# Margin comments on the bell-shaped pH–rate profile: "only the monoanion reacts"

**Beside the reaction and its conventions.** Write maleic acid as H₂A, hydrogen maleate as HA⁻ and maleate as A²⁻. Ring closure of the monoanion gives the anhydride:

$$\mathrm{C_4H_3O_4^- \to C_4H_2O_3 + OH^-}$$

Let $h$ be the hydrogen-ion concentration in mol/L, taken as a pure number, with $\mathrm{pH}=-\log_{10}h$. $K_1$ and $K_2$ are the successive acid dissociation constants on the same scale. The premises are:

- a buffer fixes $h$;
- the medium is held such that $K_1$, $K_2$ and the rate constants do not vary with pH;
- proton transfer stays at equilibrium;
- $k_\mathrm{obs}$ is the initial rate of anhydride formation divided by the total concentration of H₂A, HA⁻ and A²⁻, so that no anhydride has yet returned to acid.

**Beside "$k_\mathrm{obs}=k/(1+h/K_1+K_2/h)$".** Two separate statements are merged here. The denominator is a mass balance: relative to HA⁻, the amounts of H₂A, HA⁻ and A²⁻ are $h/K_1$, $1$ and $K_2/h$. The numerator is a claim about reactivity: HA⁻ reacts with rate constant $k$ and the other two forms do not react. The assumption examined below enters in the numerator alone.

**Beside "the half-height points give both constants".** Scale the variables:

$$x=\frac{h}{\sqrt{K_1K_2}},\qquad r=\sqrt{\frac{K_1}{K_2}},\qquad \frac{k_\mathrm{obs}}{k}=\frac{r}{r+x+1/x}$$

Since $x+1/x$ is least at $x=1$, the peak height is $r/(r+2)$. Half of it is reached where $x+1/x=r+4$. The two roots have product 1 and sum $r+4$, hence

$$h_1h_2=K_1K_2,\qquad h_1+h_2=K_1+4\sqrt{K_1K_2}$$

The recovery recipe follows:

$$K_1=h_1+h_2-4\sqrt{h_1h_2},\qquad K_2=\frac{h_1h_2}{K_1}$$

The full width in pH is $2\,\mathrm{arcosh}(r/2+2)/\ln 10$. Because $r>0$, it exceeds $2\,\mathrm{arcosh}(2)/\ln 10$, which is 1.14 pH units.

**Beside "only the monoanion reacts".** Now let the diacid close its ring as well, with rate constant $k_0=\varepsilon k$, while A²⁻ remains unreactive. The mass balance stays as it was, and the numerator gains one term:

$$\frac{k_\mathrm{obs}}{k}=\frac{1+\varepsilon h/K_1}{1+h/K_1+K_2/h}=\frac{r+\varepsilon x}{r+x+1/x}$$

The same term describes acid catalysis of the monoanion, because $k_0[\mathrm{H_2A}]=(k_0/K_1)\,h\,[\mathrm{HA^-}]$. The profile therefore cannot tell these two pathways apart, and the correction below covers either one.

**Beside "the profile is a bell".** For large $x$ the new curve tends to $\varepsilon$ instead of zero. Setting its derivative to zero gives

$$r(1-\varepsilon)x^2-2\varepsilon x-r=0$$

This has a positive root for $\varepsilon<1$ and none for $\varepsilon\ge1$: a diacid at least as reactive as the monoanion removes the peak. Put $x=1+\delta$ and keep first order in $\varepsilon$ at fixed $r$:

$$\ln x_\mathrm{peak}\approx\delta=\varepsilon\,\frac{r+2}{2r}$$

The peak moves to higher $h$, that is, to lower pH.

**Beside "half height".** Let $H$ be half the new peak value of $k_\mathrm{obs}/k$, measured from zero. The old curve is flat at $x=1$, so the peak's displacement changes its height at order $\varepsilon^2$. To first order the new numerator can be evaluated at $x=1$:

$$H\approx\frac{r+\varepsilon}{2(r+2)}$$

The half-height condition is a quadratic:

$$(H-\varepsilon)x^2-r(1-H)x+H=0$$

$$x_1x_2=\frac{H}{H-\varepsilon},\qquad x_1+x_2=\frac{r(1-H)}{H-\varepsilon}$$

Both half-height points exist if $\varepsilon<H$. Otherwise the acid side never falls to half height.

Expanding the product, and then writing the sum as $r(1/H-1)$ times the product, gives

$$x_1x_2\approx1+\frac{2\varepsilon(r+2)}{r},\qquad x_1+x_2\approx r+4+\frac{2\varepsilon(r+2)(r+3)}{r}$$

**Beside "the midpoint is the peak".** On a logarithmic axis the midpoint is $\tfrac12\ln(x_1x_2)\approx\varepsilon(r+2)/r$, twice the displacement of the peak. The gap between midpoint and peak thus reveals the extra path. It also supplies a repair: with $h_\mathrm{mid}=\sqrt{h_1h_2}$, the first-order terms cancel in

$$\sqrt{K_1K_2}\approx\frac{h_\mathrm{peak}^2}{h_\mathrm{mid}}$$

**Beside "read off the pKa values".** Apply the old recipe to the new half-height points. The apparent constants are

$$\frac{K_1^\mathrm{app}}{K_1}\approx1+\frac{2\varepsilon(r+1)(r+2)}{r^2},\qquad \frac{K_2^\mathrm{app}}{K_2}\approx1-\frac{2\varepsilon(r+2)}{r^2}$$

The apparent $\mathrm pK_1$ is too low and the apparent $\mathrm pK_2$ too high, and the first error is $r+1$ times the second. The coefficient of $\varepsilon$ for $K_1$ equals $2(1+1/r)(1+2/r)$. It falls from 6 at $K_1=4K_2$ towards 2 as the two constants move apart, so overlap amplifies the error.

**Beside "for hydrogen maleate".** Take a model diacid of this kind with assumed values $\mathrm pK_1$ = 2, $\mathrm pK_2$ = 6 and $k_0/k$ = 0.05. Then $r$ = 100. The numbers below belong to this model. The last column solves for the peak and the half-height points without expanding in $\varepsilon$.

| Shift, in pH units | First order | Full model |
|---|---:|---:|
| Peak | −0.0111 | −0.0114 |
| Midpoint of half-height points | −0.0221 | −0.0233 |
| Apparent $\mathrm pK_1$ | −0.0447 | −0.0472 |
| Apparent $\mathrm pK_2$ | 4.43 × 10⁻⁴ | 4.61 × 10⁻⁴ |

Each first-order entry agrees with the full one to within a tenth of its value. The repaired centre, $h_\mathrm{peak}^2/h_\mathrm{mid}$, misses $\tfrac12(\mathrm pK_1+\mathrm pK_2)$ by 6.3 × 10⁻⁴ pH units, less than a tenth of the midpoint's error.

**Beside "a small side path can be ignored".** That depends on the quantity wanted. To keep the first-order error in $\mathrm pK_1$ below 0.02 in this model, $k_0/k$ must be less than

$$\varepsilon_\mathrm{max}=\frac{0.5\,\ln 10\;\Delta}{(1+1/r)(1+2/r)}\cdot 2\cdot\tfrac12$$

where $\Delta$ is the permitted error; the value is 0.0224.

The acid flank is the place to look for the path. At any pH the diacid multiplies the monoanion-only rate by $1+\varepsilon h/K_1$. At pH 1 in the model this factor is 1.50, while the apparent $\mathrm pK_1$ moves by −0.0472. A fit that includes the term $\varepsilon h/K_1$ in the numerator removes the bias at its source.

$k_\mathrm{obs}/k$ is plotted against pH for several values of $\varepsilon$, with $\mathrm pK_1$ = 2 and $\mathrm pK_2$ = 6 held fixed. The curves nearly coincide on the basic flank but separate on the acid flank, where each levels off towards its own $\varepsilon$. At $\varepsilon=1$ no peak is left.

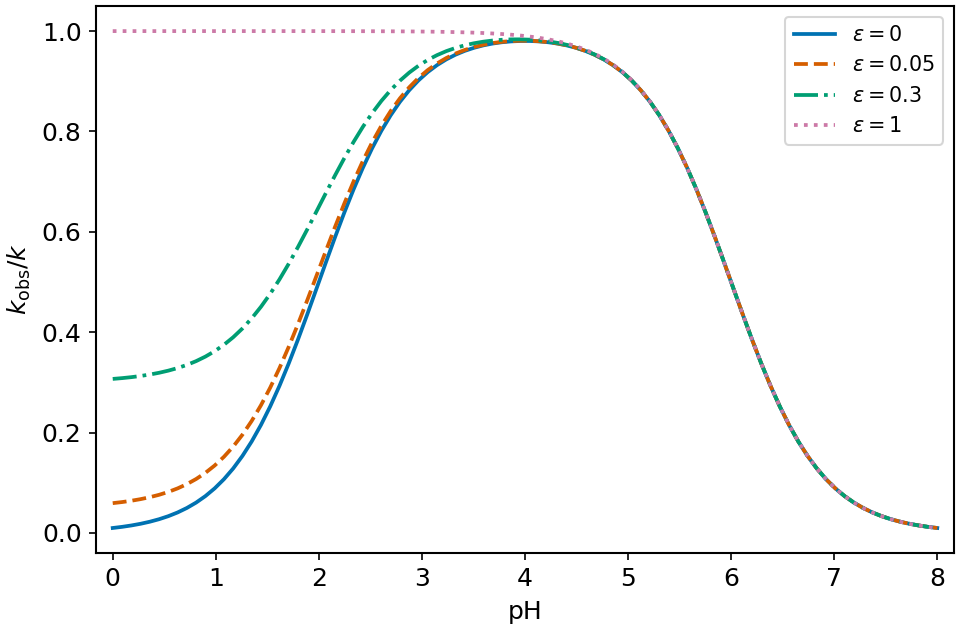

